Dear Ines,

Your 2 GHz mixer raises a question of response: if one condition is changed at a time, does the channel noise at its output rise or fall, and by how much? I answer for a model, reasoning about each change before doing the sum.

**The model**

A silicon MOSFET in saturation feeds a pair of steering switches. The local oscillator, at $f_0=\omega_0/2\pi=$ 2 GHz, drives both the transistor and the pair. The drain is taken as an ideal current source and the switches as noiseless. The transconductance follows the oscillator as $g(t)=g_0(1+a\cos\omega_0t)$, with assumed mean $g_0=$ 10 mA/V and assumed modulation depth $a=$ 0.8. The channel noise current $i(t)$ is white at each instant:

$$\langle i(t)\,i(t')\rangle=S(t)\,\delta(t-t'),\qquad S(t)=2k_BT\gamma\,g(t)=\sum_m S_m e^{im\omega_0t}.$$

Here $T=$ 300 K, and the noise factor $\gamma=$ 1, defined relative to the transconductance, is assumed. Spectral densities are two-sided; one-sided ones are twice as large. The Fourier coefficients are $S_0=2k_BT\gamma g_0$ and $S_{\pm1}=aS_0/2$, and all others vanish.

One output terminal receives the fraction

$$h(t)=\tfrac12\left[1+\cos(\omega_0t-\varphi)\right]$$

of the current entering the pair, and the other terminal receives $1-h(t)$. The phase $\varphi$ is the lag of the pair's drive behind the transistor's modulation.

**The folding sum**

With $I(\omega)=\int i(t)e^{-i\omega t}dt$, a periodically driven linear circuit gives the output

$$Y(\omega)=\sum_k H_k(\omega)\,I(\omega+k\omega_0),$$

so $H_k$ converts sideband $k$ to the output frequency. For $\omega$ and $\omega'$ in an output band narrower than $\omega_0$, the noise correlation above gives

$$\langle I(\omega+k\omega_0)\,I^*(\omega'+l\omega_0)\rangle=2\pi S_{k-l}\,\delta(\omega-\omega').$$

The modulation thus correlates different sidebands. Inserting this into $\langle YY^*\rangle$ yields the period-averaged output density

$$S_y=\sum_{k,l}H_k\,S_{k-l}\,H_l^*.$$

If the conversion is memoryless, $y(t)=h(t)i(t)$ with $h(t)=\sum_n h_ne^{in\omega_0t}$. Then $Y(\omega)=\sum_n h_nI(\omega-n\omega_0)$, and hence $H_k=h_{-k}$; note the reversed index. Since $h$ is real, $h_{-l}^*=h_l$, and

$$S_y=\sum_{k,l}h_{-k}\,S_{k-l}\,h_l=\overline{h(t)^2S(t)}.$$

The last step holds because the three indices add to zero, which is the condition for a product of harmonics to survive the average over a period.

For our waveforms $H_0=\tfrac12$ and $H_{\pm1}=\tfrac14e^{\pm i\varphi}$. I write $F=S_y/S_0$ and find

$$F=\frac38+\frac a4\cos\varphi .$$

The $\tfrac38$ is the sum of the separate sideband powers, $\tfrac14+\tfrac1{16}+\tfrac1{16}$. The second term is their interference. The starting point is $\varphi=0$, where $F=$ 0.575 and $S_y=$ 4.76 × 10⁻²³ A²/Hz.

**Change 1: a steady source with the same mean noise**

*Reasoning.* At the start, the transistor is noisiest when the path to the output is most open. Spreading the same mean noise evenly over the period moves some of it to times when the path is less open. The output noise must fall.

*Calculation.* Setting $a=0$ removes $S_{\pm1}$ and leaves $F=\tfrac38$. The noise falls by 34.8 percent. This is also the error you would make by adding sideband powers while ignoring their correlation. For $\cos\varphi<0$ the sign is reversed: noise bursts then meet a mostly closed path, and making the source steady raises the output noise.

**Change 2: a longer line to the steering pair**

*Reasoning.* Return to the modulated source and delay the pair's drive by $t_d$, so that $\varphi=\omega_0t_d$. The window now opens after the noise burst, so the noise falls. A small delay acts weakly, because the overlap of burst and window starts from its maximum. The lowest value comes at half a period, when the burst meets the closed window.

*Calculation.* The formula gives:

| Delay (ps) | Phase (degrees) | $F$ | Change from start (percent) |
|---|---|---|---|
| 0 | 0 | 0.575 | 0 |
| 50 | 36 | 0.537 | −6.64 |
| 125 | 90 | 0.375 | −34.8 |
| 250 | 180 | 0.175 | −69.6 |

For small $\varphi$ the change in $F$ is $-a\varphi^2/8$, which confirms the weak start. A signal current injected at the drain in sideband $+1$ is converted with $|H_1|=\tfrac14$ whatever the delay. In this model the signal-to-channel-noise ratio therefore improves by the same factor by which $F$ falls.

**Change 3: the same longer line, but with capacitance at the common node**

*Reasoning.* Let the node between transistor and pair have capacitance $C$, and let the pair present a constant input conductance $G$. A charge impulse from the channel then enters the pair as a decaying current with time constant $\tau=C/G$, assumed to be 50 ps. The charge arrives late. A window that opens slightly later can catch more of it, so a short line delay should now *raise* the noise.

*Calculation.* The instantaneous average $\overline{h^2S}$ no longer applies, but the folding sum does. For output frequency $\omega\to0$ and $x=\omega_0\tau$,

$$H_0=\frac12,\qquad H_{\pm1}=\frac{e^{\pm i\varphi}}{4(1\pm ix)},$$

and the sum becomes

$$F=\frac14+\frac1{8(1+x^2)}+\frac a4\,\frac{\cos\varphi+x\sin\varphi}{1+x^2}.$$

With no line delay $F=$ 0.483. With 50 ps of delay $F=$ 0.509, a rise of 5.29 percent. The same piece of line lowered the noise in Change 2.

The time-domain picture explains the reversal. The fraction of a charge impulse that eventually reaches the output, if it leaves the channel at time $t$, is

$$W(t)=\int_0^\infty h(t+\tau s)\,e^{-s}\,ds=\frac12\left[1+\frac{\cos(\omega_0t-\varphi+\arctan x)}{\sqrt{1+x^2}}\right].$$

At zero output frequency $Y(0)=\int W(t)i(t)\,dt$, so $W$ takes the place of $h$ and $S_y=\overline{W^2S}$. Storage makes the effective window shallower and moves it earlier by the phase $\arctan x$. A line delay moves it later again. The two shifts cancel at $\varphi=\arctan x$, where the noise is largest; here that means a delay of 44.6 ps. Because $F$ is symmetric about this phase, the noise exceeds its undelayed value for $0<\varphi<2\arctan x$, that is, for delays up to 89.3 ps. Beyond that, up to one full period, the delay lowers it.

$F$ at a single output near zero frequency is plotted here against the line delay, without storage and with $\tau=$ 50 ps, for $f_0=$ 2 GHz and $a=$ 0.8. Without storage it falls from the start. With storage it first rises above its undelayed value, marked by the horizontal line, and drops below that value only at longer delays.

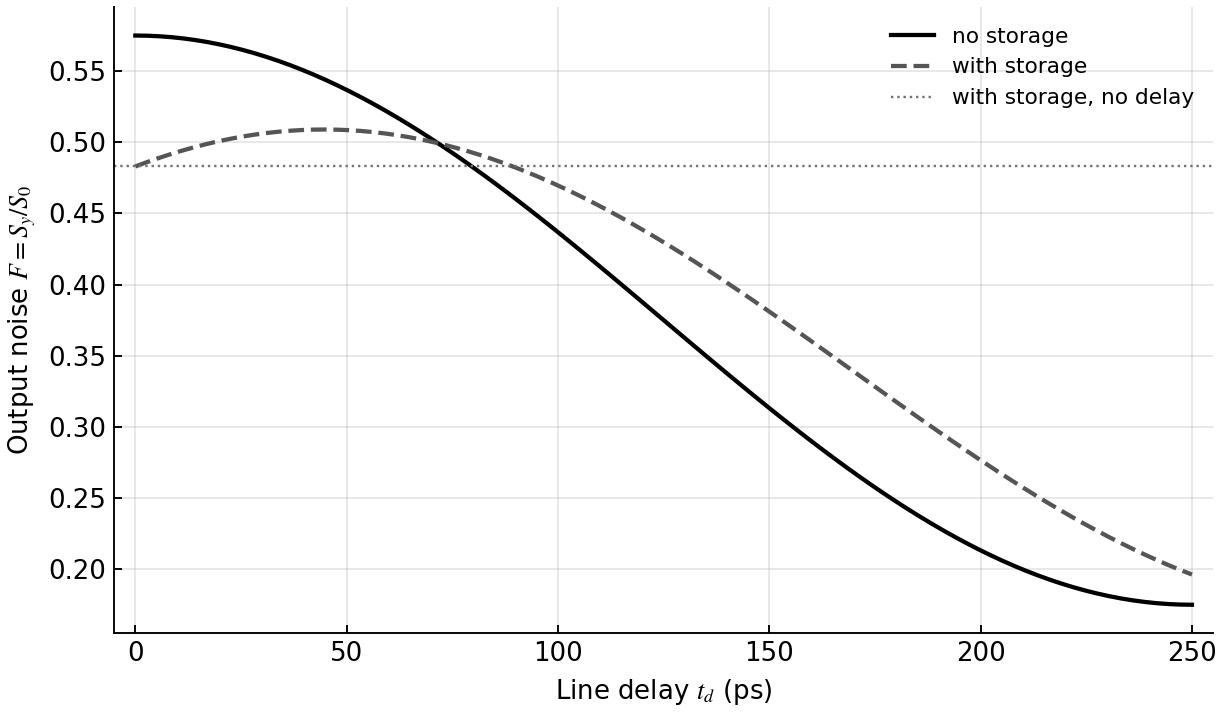

**Change 4: doubling the oscillator frequency**

Let the frequency go from 2 to 4 GHz with $g_0$, $a$, $\gamma$ and the shape of $h$ held fixed.

*Reasoning.* If the conversion is memoryless and the drives are aligned, the period average depends on phase alone, so nothing changes. A frequency dependence needs a fixed time in the circuit to compare with the period. A line delay supplies one: the same delay becomes twice the phase. Node storage supplies another: the same time constant smooths more of the window. For a 50 ps line without storage, or for storage without a line delay, both arguments predict less noise.

*Calculation.*

- Aligned and memoryless: $F=$ 0.575 at both frequencies.
- Line delay of 50 ps, no storage: $F$ goes from 0.537 to 0.437, a fall of 18.6 percent.
- Storage with $\tau=$ 50 ps, no line delay: $F$ goes from 0.483 to 0.376, a fall of 22.2 percent.

In the last case $F=\tfrac14+(\tfrac18+\tfrac a4)/(1+x^2)$, which decreases steadily with frequency towards $\tfrac14$. That remainder is noise from sideband 0, which passes the node without attenuation at $\omega\to0$.

**Change 5: reading the difference of the two outputs**

*Reasoning.* Take the memoryless circuit again. The difference of the two terminal currents has the conversion waveform

$$h-(1-h)=\cos(\omega_0t-\varphi).$$

Its mean is zero, so sideband 0 drops out. Sidebands $+1$ and $-1$ remain, and their indices differ by 2. Their interference needs $S_2$, which our source lacks. The noise should therefore be insensitive to both $a$ and $\varphi$. Whether it rises or falls depends on how much interference the single output had before.

*Calculation.* Now $H_{\pm1}=\tfrac12e^{\pm i\varphi}$, so

$$F_{\rm diff}=\frac14+\frac14=\frac12,\qquad F_{\rm diff}-F=\frac18-\frac a4\cos\varphi .$$

The difference reading is quieter when $a\cos\varphi>\tfrac12$. At the starting point this holds, and the noise falls by 13.0 percent. With the 125 ps line it does not hold, and the noise rises by 33.3 percent.

The signal conversion $|H_1|$ doubles in either case, so signal power grows fourfold. From the starting point, the signal-to-channel-noise power ratio improves by a factor of 4.60.

**Two measurements that separate the cases**

First, add a short length of line to the pair's drive and watch the single output near zero frequency. Starting from aligned drives, this model predicts a fall without node storage and an initial rise with it. The initial slope is

$$\left.\frac{dF}{d\varphi}\right|_{\varphi=0}=\frac{a\,x}{4(1+x^2)},$$

so it vanishes when either the noise modulation or the storage is absent.

Then repeat the step on the difference output. With storage its density is $F_{\rm diff}=1/[2(1+x^2)]$, still independent of $\varphi$. Within the model, a change there when the line is lengthened reveals a second harmonic $S_2$ in the channel noise.

Yours,

Henrik